Dear colleague,

Drive your InGaP/GaAs HBT with two equal tones at $\omega_1<\omega_2$, spaced by $\Delta=\omega_2-\omega_1$. Apart from a common factor, the upper third-order product, at $2\omega_2-\omega_1$, has the phasor $c+b$. The lower one, at $2\omega_1-\omega_2$, has the phasor $c+b^*$. Here $b$ comes from the slow response at $\Delta$, and $c$ collects the cubic and second-harmonic terms. The result to be derived is

$$|c+b|^2-|c+b^*|^2=4\,\mathrm{Im}\,c\;\mathrm{Im}\,b. \tag{1}$$

The two products are therefore unequal if and only if both $c$ and $b$ have a nonzero imaginary part. A thermal delay alone does not suffice.

Throughout, a real signal is the real part of its phasor times $e^{+j\omega t}$, and amplitudes are peak values.

## The model

I use a model HBT cell, so the numbers below are the model's and not measured properties of your device. All small quantities are increments from the operating point. The collector current increment is

$$i=I\left[\exp\!\left(\frac{v+\varphi\theta}{V_T}\right)-1\right],\qquad V_T=\frac{k_BT}{e},$$

where $I$ is the quiescent collector current, $v$ the junction voltage and $\theta$ the temperature increment. The coefficient $\varphi$ turns temperature into an equivalent voltage, and $V_T$ is held at its quiescent value. With $x=v+\varphi\theta$ the expansion is

$$i=g_1x+g_2x^2+g_3x^3+\dots,\qquad g_1=\frac{I}{V_T},\quad g_2=\frac{g_1}{2V_T},\quad g_3=\frac{g_1}{6V_T^2}.$$

The model has no base current. An emitter resistance $R_E$, which lies inside the heated cell, and an emitter inductance $L$ outside it carry the collector current, so a current phasor at $\omega$ lowers $v$ by $(R_E+j\omega L)\,i$. At the slow frequency $\Delta$ I set the terms in $\Delta L$ to zero.

The first-order part of $x$ is the pair of tones,

$$u=A\cos\omega_1t+A\cos\omega_2t .$$

Let $s$ be the slow part of $u^2$. The supply holds the collector at a voltage $V$ against slow changes, while at the tones the collector sees a resistive load $R_L$. To second order, the slow increment of the power dissipated in the cell is then

$$p=V i_s-R_L g_1^2 s,$$

with $i_s$ the slow second-order current. The first term is added supply power. The second is the power that leaves the cell for the load. The cell temperature obeys

$$\tau\frac{d\theta}{dt}+\theta=R_{th}\,p ,$$

and it does not respond at radio frequencies.

Now eliminate the slow current. The slow second-order part of $x$ is $x_s=-R_Ei_s+\varphi\theta$, and $i_s=g_1x_s+g_2s$. With $D=1+g_1R_E$,

$$x_s=\frac{\varphi\theta-R_Eg_2s}{D},\qquad i_s=\frac{g_2s+g_1\varphi\theta}{D}. \tag{2}$$

Inserting $i_s$ in the heat balance gives

$$\tau\frac{d\theta}{dt}+\lambda\theta=R_{th}\kappa\,s,\qquad \lambda=1-\frac{R_{th}V\varphi g_1}{D},\qquad \kappa=\frac{Vg_2}{D}-R_Lg_1^2. \tag{3}$$

The condition $\lambda>0$ makes a temperature disturbance decay. It is a premise of what follows.

## First derivation: phasors and mixing

**Slow response.** Squaring the two tones gives

$$s=A^2(1+\cos\Delta t).$$

The constant part changes the response at the tones and does not reach the third-order sidebands. The part at $\Delta$ has the phasor $A^2$. By (3) its temperature phasor is $R_{th}\kappa A^2/(\lambda+j\Delta\tau)$. By (2) the slow control voltage has the phasor $X_\Delta A^2$, with

$$X_\Delta=\frac{1}{D}\left[\frac{\varphi R_{th}\kappa}{\lambda+j\Delta\tau}-R_Eg_2\right].$$

**Second-harmonic response.** Let $\omega_0=(\omega_1+\omega_2)/2$ and $Z_2=R_E+2j\omega_0L$. I use this one value of the impedance at both second harmonics. There the second-order current $i_2$ and control voltage $x_2$ obey $x_2=-Z_2i_2$ and $i_2=g_1x_2+g_2(u^2)_{2\omega}$. Hence

$$x_2=X_2\,(u^2)_{2\omega},\qquad X_2=-\frac{g_2Z_2}{1+g_1Z_2}.$$

The phasor of $u^2$ at $2\omega_1$, and likewise at $2\omega_2$, is $A^2/2$.

**Mixing to third order.** Collecting third-order terms in the current gives

$$i_3=g_1x_3+2g_2u\,x^{(2)}+g_3u^3,$$

where $x^{(2)}$ is the whole second-order control voltage. The generator supplies nothing at the sidebands, so $x_3=-Z_1i_3$ with $Z_1=R_E+j\omega_0L$. Therefore

$$i_3=H\left(2g_2u\,x^{(2)}+g_3u^3\right),\qquad H=\frac{1}{1+g_1Z_1},$$

with the same $H$ for both products. Three contributions enter the upper product:

- The cubic term gives $\tfrac34g_3A^3$.
- The second harmonic at $2\omega_2$ mixes with the tone at $\omega_1$ and gives $2g_2\cdot A\cdot\tfrac12A^2X_2\cdot\tfrac12=\tfrac12g_2X_2A^3$.
- The slow voltage moves the tone at $\omega_2$ upward by $\Delta$ and gives $2g_2\cdot A\cdot A^2X_\Delta\cdot\tfrac12=g_2X_\Delta A^3$.

For the lower product the first two contributions are the same. The third must move the tone at $\omega_1$ downward by $\Delta$. This uses the negative-frequency half of the real slow voltage, whose coefficient is $X_\Delta^*$. The phasors of the two currents are thus

$$i_+=HA^3(c+b),\qquad i_-=HA^3(c+b^*), \tag{4}$$

$$c=\tfrac34g_3+\tfrac12g_2X_2,\qquad b=g_2X_\Delta .$$

If the tones had phases $\alpha_1$ and $\alpha_2$, the two currents would gain the factors $e^{j(2\alpha_2-\alpha_1)}$ and $e^{j(2\alpha_1-\alpha_2)}$. Their magnitudes would stay the same.

**Subtraction.** Expanding the squares gives

$$|c+b|^2-|c+b^*|^2=2\,\mathrm{Re}\left[c^*(b-b^*)\right]=2\,\mathrm{Re}\left[2j\,c^*\,\mathrm{Im}\,b\right]=4\,\mathrm{Im}\,c\;\mathrm{Im}\,b,$$

because $\mathrm{Re}(jc^*)=\mathrm{Im}\,c$. This is (1).

**The coefficients.** For the exponential current law the cubic and second-harmonic terms combine. With $c_0=g_1/(8V_T^2)$,

$$c=c_0\left[1-\frac{g_1Z_2}{1+g_1Z_2}\right]=\frac{c_0}{1+g_1Z_2}.$$

The two imaginary parts are

$$\mathrm{Im}\,c=-\frac{2c_0g_1\omega_0L}{|1+g_1Z_2|^2},\qquad \mathrm{Im}\,b=-\frac{g_2\varphi R_{th}\kappa}{D}\,\frac{\Delta\tau}{\lambda^2+\Delta^2\tau^2}. \tag{5}$$

The emitter inductance supplies the first, and delayed heating supplies the second.

## Second derivation: the area of a loop

This route follows the slow response in the time domain. The two tones are one carrier with a real envelope:

$$u=a(t)\cos\omega_0t,\qquad a(t)=2A\cos\frac{\Delta t}{2}.$$

**Temperature as a memory integral.** After transients have decayed, the solution of (3) is

$$\theta(t)=\frac{R_{th}\kappa}{\tau}\int_0^\infty e^{-\lambda\eta/\tau}\,s(t-\eta)\,d\eta,\qquad s=\frac{a^2}{2}.$$

Its part at $\Delta$ is

$$\theta_\Delta(t)=R_{th}\kappa A^2\,\frac{\lambda\cos\Delta t+\Delta\tau\sin\Delta t}{\lambda^2+\Delta^2\tau^2}.$$

The sine term is the lag. Equation (2) then gives the slow control voltage at $\Delta$ in the form

$$g_2x_s=A^2(\beta_c\cos\Delta t+\beta_s\sin\Delta t),$$

$$\beta_c=\frac{g_2}{D}\left[\frac{\varphi R_{th}\kappa\lambda}{\lambda^2+\Delta^2\tau^2}-R_Eg_2\right],\qquad \beta_s=\frac{g_2\varphi R_{th}\kappa}{D}\,\frac{\Delta\tau}{\lambda^2+\Delta^2\tau^2}.$$

**The distorted envelope.** Near the carrier, $g_3u^3$ has the envelope $\tfrac34g_3a^3$. The second-harmonic control voltage is $\mathrm{Re}[X_2\tfrac12a^2e^{2j\omega_0t}]$. Multiplied by $2g_2u$, it gives the envelope $\tfrac12g_2X_2a^3$. The slow voltage gives $2g_2a\,x_s$. Before the factor $H$, the third-order envelope is therefore

$$y(t)=c\,a^3+2g_2a\,x_s(t).$$

The slow voltage is real, so it acts only on the component in phase with the carrier. The quadrature component comes from $\mathrm{Im}\,c$.

**The filtered loop.** The two products lie at $\pm3\Delta/2$ from the carrier. Put $\chi=3\Delta t/2$ and keep those components. From $a^3=2A^3[3\cos(\Delta t/2)+\cos\chi]$ and the product of $a$ with $x_s$, the filtered envelope is $z=P+jQ$ with

$$P=2A^3\left[(\mathrm{Re}\,c+\beta_c)\cos\chi+\beta_s\sin\chi\right],\qquad Q=2A^3\,\mathrm{Im}\,c\,\cos\chi .$$

In the plane of $P$ and $Q$ this point traces an ellipse. Its signed area, positive for counterclockwise motion, is

$$S=\oint P\,dQ=-4A^6\beta_s\,\mathrm{Im}\,c\int_0^{2\pi}\sin^2\chi\,d\chi=-4\pi A^6\beta_s\,\mathrm{Im}\,c .$$

**The same area from the sidebands.** Write the motion as two counter-rotating vectors, $z=Y_+e^{j\chi}+Y_-e^{-j\chi}$. The upper product is $Y_+$ and the lower is $Y_-$. The semi-axes of the ellipse are $|Y_+|+|Y_-|$ and $\big||Y_+|-|Y_-|\big|$, and the longer vector sets the sense of rotation. Thus

$$S=\pi\left(|Y_+|^2-|Y_-|^2\right).$$

Equating the two areas gives

$$|Y_+|^2-|Y_-|^2=-4A^6\,\beta_s\,\mathrm{Im}\,c. \tag{6}$$

The factor $H$ rotates and scales the whole ellipse, so both sides gain $|H|^2$. A cosine-and-sine signal $\beta_c\cos\Delta t+\beta_s\sin\Delta t$ has the phasor $\beta_c-j\beta_s$ in the stated convention. Hence $-\beta_s=\mathrm{Im}\,b$, and (6) is (1) multiplied by $A^6$.

The geometry also shows why two conditions are needed. Without $\mathrm{Im}\,c$ the point has no quadrature motion. Without a lag, $P$ and $Q$ move in step. In either case the ellipse collapses to a line, its area is zero, and the two products are equal.

## Numbers for a spacing of 10 kHz

Take a carrier at 2 GHz, a quiescent temperature of 320 K, a collector current of 10 mA and a collector voltage of 3 V. The remaining parameters are assumed:

| Assumed parameter | Value |
|---|---|
| Emitter resistance $R_E$ | 3 Ω |
| Emitter inductance $L$ | 50 pH |
| Load resistance $R_L$ | 20 Ω |
| Thermal resistance $R_{th}$ | 500 K/W |
| Thermal time constant $\tau$ | 10 µs |
| Voltage equivalent of temperature $\varphi$ | 1 mV/K |

These give $V_T=$ 27.6 mV, $g_1=$ 0.363 A/V and $\lambda=$ 0.739. The ratio $\Delta L/R_E$, set to zero above, is 1.0 × 10⁻⁶. In units of $c_0$ the coefficients are:

| Coefficient | Real part | Imaginary part |
|---|---|---|
| $c/c_0$ | 0.457 | −0.0998 |
| $b/c_0$ | −0.901 | −0.120 |

Both imaginary parts are negative, so the upper product is the larger one. The squared difference is 0.0480 in units of $c_0^2$, and the upper product exceeds the lower by 0.946 dB. Changing the spacing alone gives:

| Spacing (kHz) | $\mathrm{Im}\,b/c_0$ | Upper over lower (dB) |
|---|---|---|
| 1 | −0.0205 | 0.278 |
| 10 | −0.120 | 0.946 |
| 100 | −0.0283 | 0.140 |

By (5), the squared difference vanishes for very small and very large $\Delta\tau$. Its derivative with respect to $\Delta$ has the sign of $\lambda^2-\Delta^2\tau^2$ here, so it peaks at $\Delta=\lambda/\tau$. In this model that is a spacing of 11.8 kHz.

The peak at $\Delta=\lambda/\tau$ is shown by plotting the squared difference, in units of $c_0^2$, against the tone spacing for three emitter inductances, with all other parameters as above. For $L=$ 50 pH and for half that value the maximum lies at the same spacing, and the difference falls towards zero on both sides. For $L=0$ it is zero at every spacing, although the heating is still delayed.

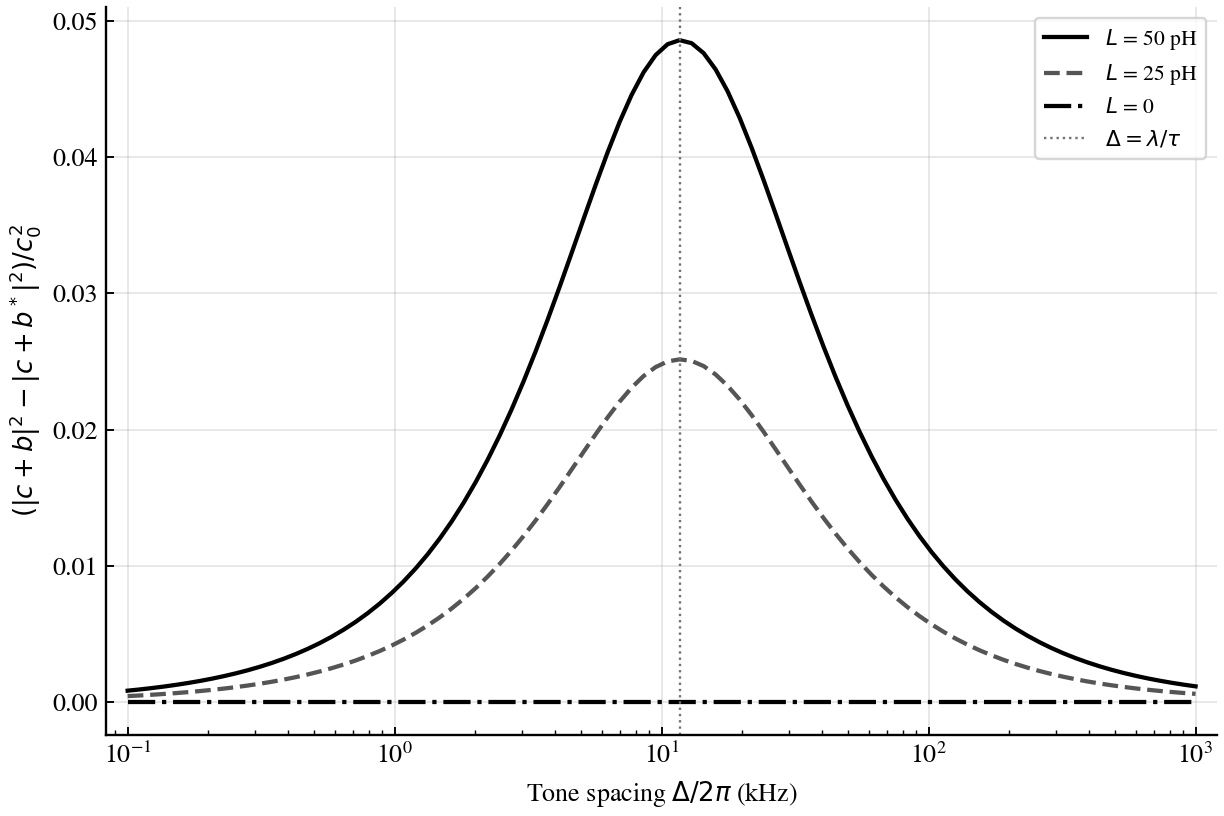

The difference in decibels also depends on the real parts, since

$$|c+b|^2=(\mathrm{Re}\,c+\mathrm{Re}\,b)^2+(\mathrm{Im}\,c+\mathrm{Im}\,b)^2,$$

$$|c+b^*|^2=(\mathrm{Re}\,c+\mathrm{Re}\,b)^2+(\mathrm{Im}\,c-\mathrm{Im}\,b)^2 .$$

For fixed, nonzero imaginary parts, the ratio of the products lies farthest from one when the real parts cancel.

Three checks on the bench follow from the model:

1. **Change the second-harmonic termination.** If this reverses the sign of $\mathrm{Im}\,c$ and leaves $b$ alone, the larger product changes sides.
2. **Change the load at the tones.** At $R_L=V/(2ID)$, which is 71.8 Ω here, $\kappa$ vanishes. The added supply power then equals the added power sent to the load. The temperature has no component at $\Delta$, and the products are equal at every spacing covered by the premises.
3. **Read equality with care.** Equal products show that $\mathrm{Im}\,c\,\mathrm{Im}\,b=0$. They do not show which factor is zero, so they do not rule out a thermal delay.

## What each route assumes

Both routes share these premises:

- The tones have equal amplitudes, and terms beyond third order in $A$ are dropped.
- The current depends on $v+\varphi\theta$ alone, and there is no base current.
- The second-harmonic impedance and the factor $H$ are constant across the narrow band of the tones and their products.
- The slow response is real in time, linear in $s$ and stable.

**The phasor route** assumes a periodic steady state and needs the slow response at the single frequency $\Delta$. It does not need one thermal time constant. For another linear thermal network, replace $R_{th}/(1+j\Delta\tau)$ by its impedance $Z_{th}(\Delta)$ before eliminating the slow current. Equation (4) keeps its form, and (1) follows. The explicit $\mathrm{Im}\,b$ in (5) does need the single time constant.

**The loop route** assumes that the signal can be written as a slowly varying envelope on one carrier, and that the components at $\pm3\Delta/2$ can be separated from the rest. Its memory integral uses the exponential decay of (3). The area argument itself uses the two real coefficients $\beta_c$ and $\beta_s$, so another stable linear memory changes their values and leaves (6) intact.

The first route locates the asymmetry in the conjugation of the slow phasor between the two sidebands. The second locates it in the area enclosed when the in-phase and quadrature distortion do not move in step.